Dear Anna,

An atom that enters a Morse well with zero total energy and feels a constant electronic friction loses, in one bounce and to leading order in the friction coefficient $\eta$, the energy
\begin{equation}
\Delta E_1=\frac{2\pi\eta}{a}\sqrt{\frac{2D}{m}} .
\label{result}
\end{equation}
Here $m$ is the mass of the atom, $D$ the well depth and $a$ the Morse parameter, an inverse length. I derive this twice: first from the work done along the path, then from the energy that arrives in the electrons. The second route also gives the frequency spectrum of the loss.

\section*{Conventions}

Let $x$ be the height of the atom above its equilibrium position, positive away from the surface. The potential is
\begin{equation}
V(x)=D\left(e^{-2ax}-2e^{-ax}\right),
\label{morse}
\end{equation}
so $V=-D$ at $x=0$ and $V\to0$ far from the surface. The friction force is $-\eta\dot x$, which gives $\eta$ the unit of mass per time. The equation of motion is
\begin{equation}
m\ddot x=-V'(x)-\eta\dot x .
\label{motion}
\end{equation}
Multiplying it by $\dot x$ gives the rate of change of the atom's energy $E=m\dot x^2/2+V(x)$:
\begin{equation}
\frac{dE}{dt}=-\eta\,\dot x^2 .
\label{power}
\end{equation}
One bounce means the way in, the reflection at the repulsive wall, and the way out to the next outer turning point. For an unbound frictionless path the way out extends to infinity. A loss is counted as positive.

Since $V''(0)=2a^2D$, the angular frequency of small vibrations is
\begin{equation}
\omega_0=a\sqrt{\frac{2D}{m}},
\qquad\text{so that}\qquad
\Delta E_1=\frac{2\pi\eta\,\omega_0}{a^2}.
\label{omega}
\end{equation}

\section*{First derivation: work along the path}

Begin with a bound atom of energy $-\varepsilon$, where $0<\varepsilon<D$. At first order in $\eta$, the friction work may be evaluated on the frictionless path. Because $\dot x^2\,dt=|\dot x|\,|dx|$, and because the atom crosses the well twice, the loss per cycle is
\begin{equation}
W(\varepsilon)=2\eta\int_{x_-}^{x_+}\sqrt{\frac{2}{m}\bigl[-\varepsilon-V(x)\bigr]}\;dx ,
\label{work}
\end{equation}
with $x_\pm$ the turning points. Substitute $u=e^{-ax}$, so that $|dx|=du/(au)$, and write $b=\sqrt{\varepsilon/D}$. Then
\begin{equation}
W(\varepsilon)=\frac{2\eta}{a}\sqrt{\frac{2D}{m}}\;I(b),
\qquad
I(b)=\int_{u_-}^{u_+}\frac{\sqrt{2u-u^2-b^2}}{u}\,du ,
\label{I}
\end{equation}
where $u_\pm=1\pm\sqrt{1-b^2}$.

To find $I(b)$, differentiate with respect to $b$. The integrand vanishes at both limits, so the moving limits contribute nothing:
\begin{equation}
\frac{dI}{db}=-b\int_{u_-}^{u_+}\frac{du}{u\sqrt{2u-u^2-b^2}} .
\end{equation}
With $w=1/u$ this becomes
\begin{equation}
\frac{dI}{db}=-b\int_{1/u_+}^{1/u_-}\frac{dw}{\sqrt{2w-1-b^2w^2}}=-b\,\frac{\pi}{b}=-\pi .
\end{equation}
The last integral follows from completing the square: the integrand is the derivative of an arcsine divided by $b$, and the arcsine runs from $-\pi/2$ to $\pi/2$ between the two zeros of the root. As $b\to1$ the interval shrinks to a point and the integrand tends to zero, so $I(1)=0$. Hence $I(b)=\pi(1-b)$ and
\begin{equation}
W(\varepsilon)=\Delta E_1\left(1-\sqrt{\frac{\varepsilon}{D}}\right).
\label{bound}
\end{equation}

The limit $\varepsilon\to0$ gives equation~\eqref{result}. The integral taken directly at zero energy agrees: with $u=2\sin^2\theta$,
\begin{equation}
I(0)=\int_0^2\sqrt{\frac{2-u}{u}}\,du=4\int_0^{\pi/2}\cos^2\theta\,d\theta=\pi .
\end{equation}
The square root in equation~\eqref{bound} says what ``nearly zero energy'' has to mean. A starting level bound by 1\% of $D$ already lowers the loss per cycle by 10\%.

There is one gap to close. An atom that starts at zero energy is bound after the reflection, so its way out ends at a finite height, while the zero-energy frictionless path goes to infinity. Let $L$ be the loss with friction retained in the motion. Assume $\Delta E_1<D$, and let the atom start inward with zero total energy from a height beyond the outer turning point where the bounce will end.

During the bounce $E\le0$, so the speed at each height is at most its frictionless zero-energy value. Integrating over both crossings gives $L\le\Delta E_1$.

Also, $E\ge-L$ throughout the bounce. The speed at each height is therefore at least that of a frictionless atom at the level $-L$. Both crossings cover the whole interval between the turning points of that level: the reflection occurs at an energy no lower than $-L$, hence at least as far in, and the way out ends where $V=-L$. It follows that $L\ge W(L)$. Since $W$ decreases with its argument and $L\le\Delta E_1$,
\begin{equation}
\Delta E_1\left(1-\sqrt{\frac{\Delta E_1}{D}}\right)\le L\le\Delta E_1 .
\label{bracket}
\end{equation}
Because $\Delta E_1$ is proportional to $\eta$, the ratio $L/\Delta E_1$ tends to 1 as $\eta\to0$. This is the sense in which equation~\eqref{result} is the first-order loss.

\section*{Second derivation: energy received by the electrons}

Now represent the electron--hole pairs by harmonic modes, numbered $j$, with masses $\mu_j$, angular frequencies $\Omega_j$ and coupling constants $\lambda_j$. Their energy, including the coupling to the atom, is
\begin{equation}
\sum_j E_j,\qquad
E_j=\frac{\mu_j}{2}\left[\dot q_j^2+\Omega_j^2\,(q_j-\lambda_jx)^2\right].
\label{bath}
\end{equation}
The sum of $m\dot x^2/2+V(x)$ and all $E_j$ is conserved. If every $E_j$ is zero before the collision, the atom's loss is the sum of the $E_j$ after it.

Each mode obeys $\ddot q_j=-\Omega_j^2(q_j-\lambda_jx)$. Define $z_j=\dot q_j+i\Omega_j(q_j-\lambda_jx)$, for which $E_j=\mu_j|z_j|^2/2$. Differentiation gives
\begin{equation}
\dot z_j=i\Omega_jz_j-i\Omega_j\lambda_j\,\dot x ,
\label{z}
\end{equation}
and with $z_j=0$ at early times the solution is
\begin{equation}
z_j(t)=-i\Omega_j\lambda_j\int_{-\infty}^{t}e^{i\Omega_j(t-t')}\,\dot x(t')\,dt' .
\label{zsol}
\end{equation}

\subsection*{Fixing the coupling by the friction law}

The force of the modes on the atom is $\sum_j\mu_j\Omega_j^2\lambda_j(q_j-\lambda_jx)$. The imaginary part of equation~\eqref{zsol} turns it into
\begin{equation}
-\int_{-\infty}^{t}K(t-t')\,\dot x(t')\,dt',
\qquad
K(\tau)=\sum_j\mu_j\Omega_j^2\lambda_j^2\cos\Omega_j\tau .
\end{equation}
Choose a continuum of modes by the replacement
\begin{equation}
\sum_j\mu_j\Omega_j^2\lambda_j^2\,(\ldots)\;\longrightarrow\;\frac{2\eta}{\pi}\int_0^\infty d\Omega\,(\ldots)\,e^{-\Omega\delta},
\qquad \delta\to0^+ .
\label{density}
\end{equation}
The kernel is then
\begin{equation}
K(\tau)=\frac{2\eta}{\pi}\,\frac{\delta}{\delta^2+\tau^2},
\qquad
\int_0^\infty K(\tau)\,d\tau=\eta .
\end{equation}
As $\delta\to0^+$ it concentrates at $\tau=0$, and the force becomes $-\eta\dot x(t)$. The modes therefore reproduce the friction law in equation~\eqref{motion}, with the same $\eta$.

\subsection*{The zero-energy path in time}

For the first-order loss, drive the modes with the frictionless path at $E=0$. Put $y=e^{ax}$. Energy conservation reads $\dot x^2=(2D/m)(2/y-1/y^2)$, and since $\dot y=ay\dot x$,
\begin{equation}
\dot y^2=\omega_0^2\,(2y-1).
\end{equation}
Let $r^2=2y-1$, with $r$ negative on the way in and positive on the way out. Then $\dot r=\dot y/r=\omega_0$. With $t=0$ at the reflection, $r=\omega_0t$, and therefore
\begin{equation}
x(t)=\frac1a\ln\frac{1+\omega_0^2t^2}{2},
\qquad
\dot x(t)=\frac{2}{a}\,\frac{\omega_0^2t}{1+\omega_0^2t^2}.
\label{path}
\end{equation}

\subsection*{The spectrum and its sum}

The late-time energy of a mode depends on the Fourier amplitude of the velocity,
\begin{equation}
\tilde v(\Omega)=\int_{-\infty}^{\infty}\dot x(t)\,e^{-i\Omega t}\,dt .
\end{equation}
The velocity is odd in $t$, so the sine part remains. With $s=\omega_0t$ and $\kappa=\Omega/\omega_0>0$,
\begin{equation}
\tilde v(\Omega)=-\frac{2i}{a}\int_{-\infty}^{\infty}\frac{s\sin\kappa s}{1+s^2}\,ds
=-\frac{2\pi i}{a}\,e^{-\Omega/\omega_0}.
\label{fourier}
\end{equation}
To evaluate the integral, close the contour for $s\,e^{i\kappa s}/(1+s^2)$ in the upper half-plane. Jordan's lemma removes the arc for $\kappa>0$. The pole at $s=i$ has residue $e^{-\kappa}/2$, which gives $i\pi e^{-\kappa}$, and the imaginary part is the sine integral.

Equation~\eqref{zsol} now gives the final energy $E_j=\mu_j\Omega_j^2\lambda_j^2|\tilde v(\Omega_j)|^2/2$. Summing with the replacement~\eqref{density} and letting $\delta\to0^+$,
\begin{equation}
\Delta E_1=\frac{\eta}{\pi}\int_0^\infty|\tilde v(\Omega)|^2\,d\Omega
=\frac{4\pi\eta}{a^2}\int_0^\infty e^{-2\Omega/\omega_0}\,d\Omega
=\frac{2\pi\eta\,\omega_0}{a^2}.
\label{spectrum}
\end{equation}
By equation~\eqref{omega} this is equation~\eqref{result} again. The share of the loss received by modes above a frequency $\Omega$ is
\begin{equation}
P(\Omega)=e^{-2\Omega/\omega_0}.
\label{share}
\end{equation}

\section*{What each route assumes}

Both routes assume motion along one coordinate, a rigid surface, the Morse potential~\eqref{morse}, and a coefficient $\eta$ that depends on neither height nor speed. Both omit thermal kicks from the electrons.

The first route needs the friction law and the shape of the potential. It makes no assumption about the microscopic origin of the friction. Its bracket~\eqref{bracket} needs the further condition $\Delta E_1<D$ and the stated start at zero total energy.

The second route assumes harmonic modes, linear coupling, modes initially at rest relative to the atom's position, and the continuum~\eqref{density}. It also evaluates their response on the frictionless path. In return it resolves the loss by frequency. If the modes are quantised and start in their ground states, equation~\eqref{z} holds for the mean of $z_j$. Each mode ends in a displaced ground state with mean excitation energy $\mu_j|\langle z_j\rangle|^2/2$, so the mean loss and its spectrum are unchanged.

For an atom with positive incident energy $E_i$, the frictionless speed far out tends to $\sqrt{2E_i/m}$. A constant $\eta$ extending to infinity would then give a first-order loss that grows without bound with the distance travelled. For such an atom the model must also specify the height at which friction begins. With that height held fixed, the limit $E_i\to0$ gives a finite loss, and moving the height outward afterwards gives $\Delta E_1$.

\section*{Numbers for a hydrogen atom on a model metal}

Take a hydrogen atom of mass 1.008 amu above a model metal surface, with assumed well depth $D=$ 2.0 eV, assumed Morse parameter $a=$ 1.0 \AA$^{-1}$ and assumed friction rate $\eta/m=$ 1.0 ps$^{-1}$. The results belong to this model and are not measured properties of Al(111).

The harmonic vibrational quantum is $\hbar\omega_0=$ 129 meV. Equation~\eqref{result} gives a loss of 128 meV in the first bounce, which is 6.42\% of the well depth. The bracket~\eqref{bracket} places the loss with friction retained in the motion between 95.9 and 128 meV.

For a deuterium atom of mass 2.014 amu, keep $D$, $a$ and $\eta$ itself at their hydrogen values. The first-order loss then falls to 90.9 meV, because equation~\eqref{result} scales as $m^{-1/2}$. At first order, the ratio of the two losses does not depend on the value of $\eta$.

Suppose finally that your detector responds to electronic quanta above an assumed threshold of 0.5 eV. Setting $\hbar\Omega$ equal to this threshold in equation~\eqref{share}, the quanta above it carry 0.0425\% of the first-order hydrogen loss. The total loss and the part above the threshold are therefore different observables: the total is proportional to $\omega_0$ at fixed $\eta$ and $a$, while the share above the threshold depends exponentially on $1/\omega_0$.

The share $P$ of the first-order loss carried by quanta above a threshold is plotted against the threshold energy $\hbar\Omega$ for hydrogen and deuterium, with $D=$ 2.0 eV and $a=$ 1.0 \AA$^{-1}$ held fixed. On the logarithmic scale both curves are straight lines from 100\% at zero threshold, and the line for deuterium falls more steeply because its $\omega_0$ is lower. At the assumed detector threshold the deuterium share is only 0.0017\%.

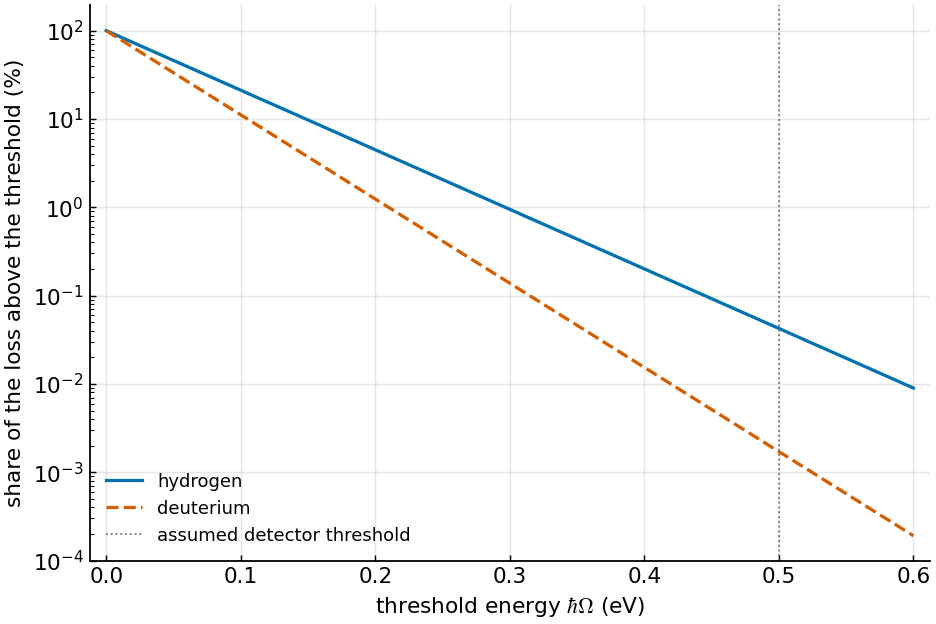

Yours,

Henrik